How thick must the top foil be so that my indium tin oxide gate lines see no bending strain?

I have indium tin oxide (ITO) gate lines for a flexible transistor array. They lie on a polymer foil, and a second foil of a different polymer will be laminated on top. I want the top foil's thickness to put the ITO on the neutral plane. One colleague tells me to match modulus times thickness, another to match modulus times thickness cubed. I know neither modulus.

What I do have is the resistance of the lines, measured along the bending direction, on three strips cut from the same bottom foil. The numbers are made up for the exercise and rounded as readings would be.

Bottom foil: 50 µm thick.
Bending radius: 10 mm, the same for all strips and in both directions.
"Out" means that the ITO side is convex, "in" that it is concave.
Change of resistance relative to the flat strip:

Bare strip, no top foil: out +0.556 %, in −0.549 %
Strip A, top foil 25 µm: out +0.374 %, in −0.367 %
Strip B, top foil 75 µm: out −0.071 %, in +0.074 %

Each resistance reading has a standard uncertainty of 0.004 percentage points, each foil thickness one of 0.5 µm, and the radius one of 0.1 mm. All these errors are independent. The strips are wide, are kept straight across their width, and are bent by end moments without any pull.

Which thickness should I order, how sure can I be of it, and what else do the data tell me about the foils and the ITO?

ANSWER

Order a top foil of 67.2 µm, with a standard uncertainty of 0.5 µm. The quantity to match is modulus times thickness squared. Your data also give the ratio of the two moduli and the strain sensitivity of the ITO resistance. Here is how all three follow.

1. Where the neutral plane lies

Let the ITO be at height z = 0, the bottom foil (substrate) at −hₛ < z < 0 and the top foil (encapsulant) at 0 < z < hₑ. Count the curvature κ as positive when the ITO side is convex, and tensile strain as positive.

I assume uniform, linearly elastic foils that are bonded without slip, and I work to first order in thickness times curvature. The ITO is taken as so thin that it carries no noticeable force; section 6 removes that assumption.

Plane sections stay plane, so the strain along the strip is

ε(z) = κ (z − z₀),

where z₀ is the height of the neutral plane. The strain across the width is zero and the faces are free of normal stress. Hooke's law then gives the stress σ = Yε with the plane-strain modulus Y = E/(1 − ν²), where E is Young's modulus and ν is Poisson's ratio.

Pure bending means no net force along the strip:

Yₛ ∫ (z − z₀) dz over the substrate + Yₑ ∫ (z − z₀) dz over the encapsulant = 0.

The integrals turn this into

−Yₛhₛ²/2 − Yₛhₛz₀ + Yₑhₑ²/2 − Yₑhₑz₀ = 0,

so that

z₀ = (Yₑhₑ² − Yₛhₛ²) / [2(Yₛhₛ + Yₑhₑ)].

The ITO strain is ε(0) = −κz₀:

ε(0) = κ (Yₛhₛ² − Yₑhₑ²) / [2(Yₛhₛ + Yₑhₑ)].

It vanishes at every κ if

Yₛhₛ² = Yₑhₑ².

The square comes from the first moment of the stiffness about the ITO: one factor of h counts the material, the other its mean lever arm. Your colleagues' rules, equal Yh or equal Yh³, agree with this condition only when the two foils are equally thick.

Mismatch strains left by deposition or lamination do not change the condition. Here ε is the change of strain between the flat and the bent state. The net force is zero in both states, so its change is zero too, and the equations above hold for the changes.

2. From resistance to a ratio without unknown scale

Across the line the strain stays zero, and the strain through its thickness is fixed by the free-face condition. To first order the relative resistance change is therefore Gε, with a single sensitivity G for this mode of bending. Terms quadratic in ε have the same sign for both bending directions. Half the difference,

D = (out reading − in reading)/2,

removes them. I leave out cubic and higher terms. Your readings give

bare: D₀ = 0.5525 %
strip A: D = 0.3705 %
strip B: D = -0.0725 %

The sign change between A and B says that the neutral plane has passed through the ITO, so the thickness you want lies between 25 and 75 µm.

Without a top foil, the strain formula gives ε = κhₛ/2, hence D₀ = Gκhₛ/2. Write r = Yₑ/Yₛ and divide each encapsulated signal by the bare one:

q = D/D₀ = (hₛ² − r hₑ²) / [hₛ(hₛ + r hₑ)].

Both G and κ have cancelled. An error in the common bending radius therefore cannot affect r or the thickness you order.

The same formula shows what the data cannot tell. If both moduli are multiplied by one factor, every q stays the same. You can infer the ratio r, but neither modulus by itself.

3. Solving for the neutral thickness

Call the desired top-foil thickness hₙ. The condition of section 1 says hₙ = hₛ/√r. To express it by measured quantities, form two combinations of q:

1 − q = r hₑ(hₛ + hₑ) / [hₛ(hₛ + r hₑ)]

hₑ + q hₛ = hₛ(hₛ + hₑ) / (hₛ + r hₑ)

Both are positive for any positive r, so a q outside the range −hₑ/hₛ < q < 1 would contradict the model. Dividing the second by the first leaves hₛ²/(r hₑ), and therefore

hₙ² = hₑ(hₑ + q hₛ)/(1 − q).

Each encapsulated strip thus gives its own estimate:

strip A: q = 0.671, hₙ = 66.6 µm
strip B: q = -0.131, hₙ = 67.4 µm

If a strip happened to show q = 0, the formula would return hₙ = hₑ, as it must.

4. How the errors carry through

Take the logarithm of the last formula and differentiate:

d ln hₙ = Kq dq + Ks d ln hₛ + Ke d ln hₑ

Kq = (hₛ + hₑ) / [2(1 − q)(hₑ + q hₛ)]
Ks = q hₛ / [2(hₑ + q hₛ)]
Ke = (2hₑ + q hₛ) / [2(hₑ + q hₛ)]

Two checks: Ks + Ke = 1, because scaling both thicknesses must scale hₙ by the same factor. And Ks vanishes at q = 0, so at the null the result does not depend on the substrate thickness to first order.

The error of q comes from two signals:

dq = (dD − q dD₀)/D₀.

Each D is half the difference of two independent readings, so its standard uncertainty is the reading uncertainty divided by √2. That is σ_D = 0.0028 percentage points. The variance of q is then (1 + q²)(σ_D/D₀)². With σ_h for the uncertainty of a foil thickness, the relative variance of one estimate of hₙ is

V = Kq²(1 + q²)(σ_D/D₀)² + Ks²(σ_h/hₛ)² + Ke²(σ_h/hₑ)².

The square roots of the three terms and of their sum are, in percent of hₙ:

Strip A: resistance 1.2, substrate thickness 0.29, top-foil thickness 1.4, total 1.9
Strip B: resistance 0.42, substrate thickness 0.048, top-foil thickness 0.70, total 0.81

In both strips the top-foil thickness contributes most and the substrate thickness least. Strip B is the better witness: each of its three contributions is smaller.

5. Combining the two strips

The two estimates are not independent, since both use the same D₀ and the same hₛ. Their relative covariance contains the shared errors:

Γ = Kq(A) Kq(B) q(A) q(B) (σ_D/D₀)² + Ks(A) Ks(B) (σ_h/hₛ)².

First ask whether the strips agree. The difference of their ln hₙ has the variance V(A) + V(B) − 2Γ, which corresponds to a standard uncertainty of 2.1 %. The estimates differ by 1.1 %, less than one standard uncertainty. They are compatible with one value of r.

Now average ln hₙ with weight w for strip A and 1 − w for strip B. The variance of the average is

w²V(A) + (1 − w)²V(B) + 2w(1 − w)Γ.

Setting its derivative with respect to w to zero gives

w = [V(B) − Γ] / [V(A) + V(B) − 2Γ],

and the variance at that weight is

V = [V(A)V(B) − Γ²] / [V(A) + V(B) − 2Γ].

Here w = 0.17. The result is

hₙ = 67.2 µm, standard uncertainty 0.5 µm.

The modulus ratio follows from r = (hₛ/hₙ)². Its error needs care, because hₛ enters both directly and through hₙ. Let λ be the weighted average of the two Ks values, λ = w Ks(A) + (1 − w) Ks(B). Then d ln r = 2(d ln hₛ − d ln hₙ), and collecting the terms in d ln hₛ gives

variance of ln r = 4[V + (1 − 2λ)(σ_h/hₛ)²].

With your numbers,

r = Yₑ/Yₛ = 0.553, standard uncertainty 0.014.

The substrate thickness contributes more to this uncertainty than all other errors together, added in quadrature. So r is relatively less certain than hₙ. If you want the foil and not the modulus ratio, use hₙ directly.

The measured half-differences of strips A and B lie close to the model curve D = D₀q, drawn here against the top-foil thickness for r = 0.553, hₛ = 50 µm and D₀ = 0.5525 %. The bare strip lies on the curve by construction, since it sets D₀. The curve falls as the top foil gets thicker and crosses zero at hₙ = 67.2 µm, between the two laminated strips.

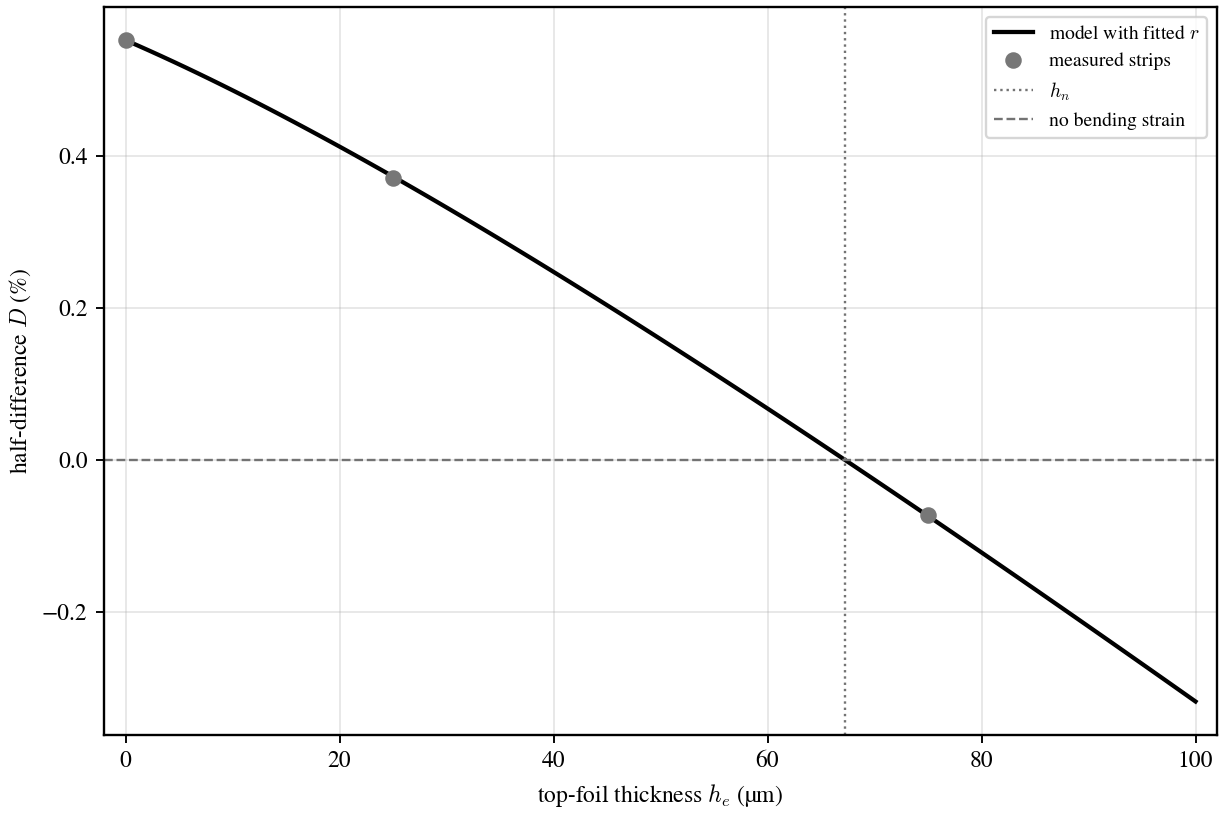

Finally, the bare strip gives the sensitivity of the ITO resistance. With κ = 1/R, where R is the bending radius,

G = 2D₀R/hₛ.

This is a product of powers, so the relative variances of D₀, R and hₛ add:

G = 2.21, standard uncertainty 0.03.

Here, unlike in r and hₙ, the bending radius does matter.

6. Does the stiffness of the ITO spoil the result?

Treat the ITO as a sheet at z = 0 whose plane-strain modulus times thickness is c Yₛhₛ. In the force balance it adds the term −c Yₛhₛz₀. It has no lever arm about z = 0, so the numerator of z₀ stays as it was and only the denominator grows:

ε(0) = κ (Yₛhₛ² − Yₑhₑ²) / [2(Yₛhₛ + Yₑhₑ + c Yₛhₛ)].

The neutral-plane condition is unchanged. What changes is the way to infer it from strips that are off the null. The signal ratio becomes

q = (1 + c)(hₛ² − r hₑ²) / {hₛ[(1 + c)hₛ + r hₑ]}.

Multiply out and collect the terms with r:

r hₑ[(1 + c)hₑ + q hₛ] = (1 + c)hₛ²(1 − q).

Since hₙ² = hₛ²/r, this means

hₙ² = hₑ[hₑ + q hₛ/(1 + c)]/(1 − q).

This is the formula of section 3 with hₛ replaced by hₛ/(1 + c). The ITO stiffness acts on the inferred hₙ just as a slightly smaller substrate thickness would, and at the null it drops out in the same way.

For a trial value, assume c = 0.02. The estimate from strip A then changes by −0.56 %, that from strip B by 0.094 %. With the weight w kept, the combined hₙ changes by less than a tenth of its standard uncertainty.

G is less forgiving. The bare strip now has ε = κhₛ/[2(1 + c)], so the inferred G must be multiplied by 1 + c. For the assumed c it becomes 2.25, a shift larger than the uncertainty quoted in section 5. The value of G given there belongs to c = 0.

7. A strip that can prove this wrong

Laminate a top foil of nominal thickness hₙ and repeat the measurement. To predict the outcome, differentiate q with respect to hₑ and insert r = hₛ²/hₙ² at hₑ = hₙ:

dq/dhₑ = −2/(hₛ + hₙ).

A thickness error Δh therefore produces a signal of size 2D₀|Δh|/(hₛ + hₙ) and an ITO strain of size κhₛ|Δh|/(hₛ + hₙ).

Two independent errors enter Δh: the uncertainty of hₙ from section 5, and that of the new foil's thickness, again 0.5 µm. Adding them in quadrature gives 0.70 µm. The remaining ITO strain at your bending radius then has a standard uncertainty of 0.0030 %, compared with a strain of 0.25 % in the bare strip.

For the resistance, add the reading error σ_D in quadrature as well. The prediction for the new strip, with c = 0, is

D = 0, standard uncertainty 0.0072 percentage points.

A half-difference several times larger than that would show that at least one premise fails. If D is compatible with zero, put the new strip's q into the formula of section 3. It gives a third estimate of hₙ, one in which the substrate thickness has almost no say because Ks is close to zero when q is.